Zero bow, doubled strain: what if the films yield elastically?

A tensile film on the front of a wafer bends it. An equal film on the back cancels the bending moment and removes the bow, but both films compress the wafer in its plane. With F the force per unit width in each film, the standard result for the in-plane strain of the flat wafer is

one film, wafer held flat: ε = −(1−ν)F/(E h)
two equal films: ε = −2(1−ν)F/(E h)

Here h, E and ν are the thickness, Young's modulus and Poisson ratio of the wafer. The assumption examined below is that F is a fixed number, the same in both lines. A film is elastic, however, so its force drops when the wafer under it shrinks.

Premises and signs

Wafer and films are linear elastic, isotropic in the plane and uniform, and the films cover the whole faces. Tension and elongation are positive. Strain is counted from the bare, flat wafer, on which the first pattern was printed. A chuck that holds a one-film wafer flat supplies bending moments but no in-plane force, and stress through the thickness is set to zero. The uniform strain is taken to reach the rim.

For equal strain ε in both in-plane directions, Hooke's law reads ε = (σ − νσ)/E. The wafer stress is therefore σ = Mε with the biaxial modulus M = E/(1−ν). A film of thickness t and biaxial modulus M_f has the stress σ₀ + M_f ε, where σ₀ is its stress at zero wafer strain. Both films have the same σ₀, M_f and t. From here on, F = σ₀t means the film force at zero wafer strain.

Where the assumption enters

No net in-plane force acts on the flat wafer with its films. For n films (n = 1 or 2) the balance per unit width is

M h ε + n(F + M_f t ε) = 0.

The standard result drops the term M_f t ε. What remains is ε = −nF/(M h), and going from one film to two doubles the strain. The assumption thus enters at the force balance, as the statement that a film pulls equally hard however far the wafer has contracted.

The correction

Keep the term and define the stiffness ratio of one film to the wafer,

r = M_f t/(M h).

The balance then gives

ε₁ = −[F/(M h)] / (1 + r) for one film,
ε₂ = −[2F/(M h)] / (1 + 2r) for two films.

To first order in r, the two-film strain is

ε₂ ≈ −[2F/(M h)] (1 − 2r).

The ratio of the two strains is

ε₂/ε₁ = 2(1 + r)/(1 + 2r) ≈ 2(1 − r).

The second film therefore adds slightly less strain than the first one did. It compresses the wafer further, and this relaxes both films.

The bow stays zero. To see this, let the strain vary as ε + κz, with z measured from the mid-plane and κ the curvature. The stresses σ₀ in the two films sit at opposite z, so their moments cancel, and so do the moments due to ε. The moment balance reduces to

κ [M h³/12 + 2M_f ∫ z² dz] = 0, with the integral from h/2 to h/2 + t.

The bracket is positive, so κ = 0. Film elasticity changes the in-plane strain and leaves no trace in the bow.

Which F is meant?

The size of the correction depends on the state in which the force or strain was determined.

1. F is the film force at zero wafer strain. The standard two-film formula then overstates the contraction by the fraction 2r, to first order.

2. The one-film strain ε₁ was measured on the flattened wafer and is simply doubled. The contraction is then overstated by the fraction r, because ε₁ already contains the relaxation due to one film.

3. The force is the one present in the finished two-film wafer, F₂ = F + M_f t ε₂ = F/(1 + 2r). Then ε₂ = −2F₂/(M h) holds without correction, since this is the force balance itself.

Size on a 150 mm wafer

Take a model of a SiC wafer with matching nitride films. The diameter is 150 mm. All other material and film data are assumed: wafer thickness 350 µm, Young's modulus 450 GPa, Poisson ratio 0.2, film thickness 0.5 µm, film stress σ₀ = 1 GPa and film biaxial modulus 350 GPa. The results belong to this model.

The wafer's biaxial modulus is M = 562 GPa, the film force is F = 500 N/m, and the stiffness ratio is r = 8.89 × 10⁻⁴.

A uniform strain moves a mark at distance x from the centre by εx. At the rim, x = R = 75 mm, and the inward shifts are:

One film, fixed F: 190.48 nm
Two films, fixed F: 380.95 nm
One film, elastic: 190.31 nm
Two films, elastic: 380.28 nm

The ratio of the last two shifts is 1.9982 instead of 2. To first order, the fixed-F formula overstates the two-film shift by 0.677 nm. Doubling the elastic one-film shift overstates it by 0.339 nm. Both errors are below 1 nm, while the shift that the second film adds is 190 nm. In this model the doubling stands, and the wafer with zero bow has the larger overlay shift.

The correction shows up once the main shift has been compensated. Suppose the next exposure is scaled about the wafer centre by the factor 1 − 2F/(M h). The real wafer has contracted less than that, so its rim marks lie outside the exposed pattern by the 0.677 nm found above.

How it grows with film thickness

At fixed σ₀, both F and r are proportional to t. The main two-film shift at the rim is 2σ₀tR/(M h), linear in t. The first correction is this shift times 2r:

Δu = 4σ₀ M_f t² R/(M h)².

It is quadratic in t. With the other model data unchanged and two further assumed thicknesses, the values are:

t = 0.25 µm: main shift 190 nm, correction 0.169 nm
t = 0.50 µm: main shift 381 nm, correction 0.677 nm
t = 1.00 µm: main shift 762 nm, correction 2.71 nm

Setting Δu equal to an allowed error δ gives the film thickness at which the correction uses up that allowance:

t* = (M h/2) √[δ/(σ₀ M_f R)].

For δ = 1 nm the model gives t* = 0.608 µm per film. Below this thickness, F may be treated as fixed within the allowance. Above it, the factor 1/(1 + 2r) belongs in the scale correction.

How thick may the films be before the error in the two-film rim shift exceeds the allowance? The plot shows the first-order error against t for the fixed-F formula and for doubling the elastic one-film shift, with σ₀ = 1 GPa, M_f = 350 GPa, M = 562 GPa, h = 350 µm and R = 75 mm held fixed. The fixed-F error reaches 1 nm at t* = 0.608 µm, whereas the error from doubling is half as large at every thickness and reaches the allowance only at 0.859 µm.

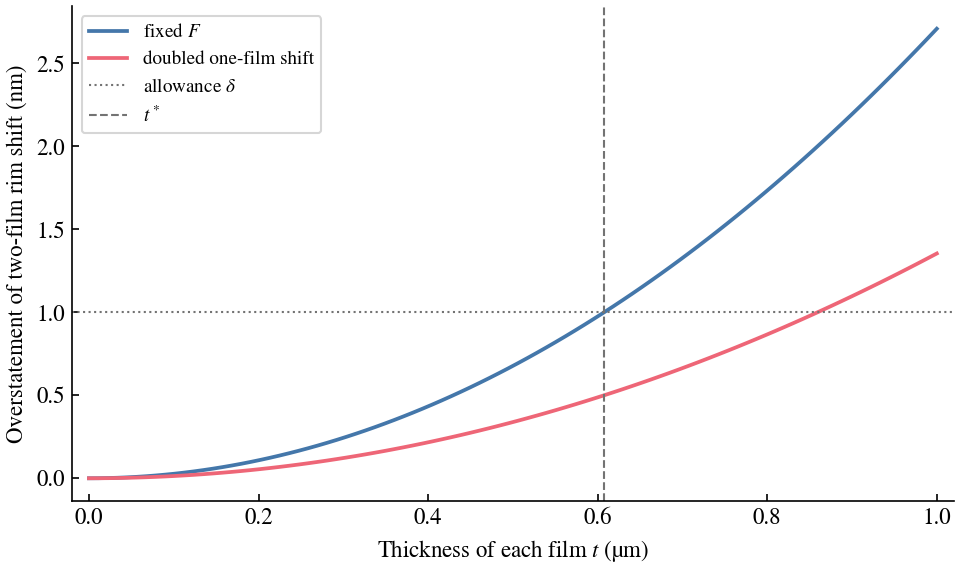

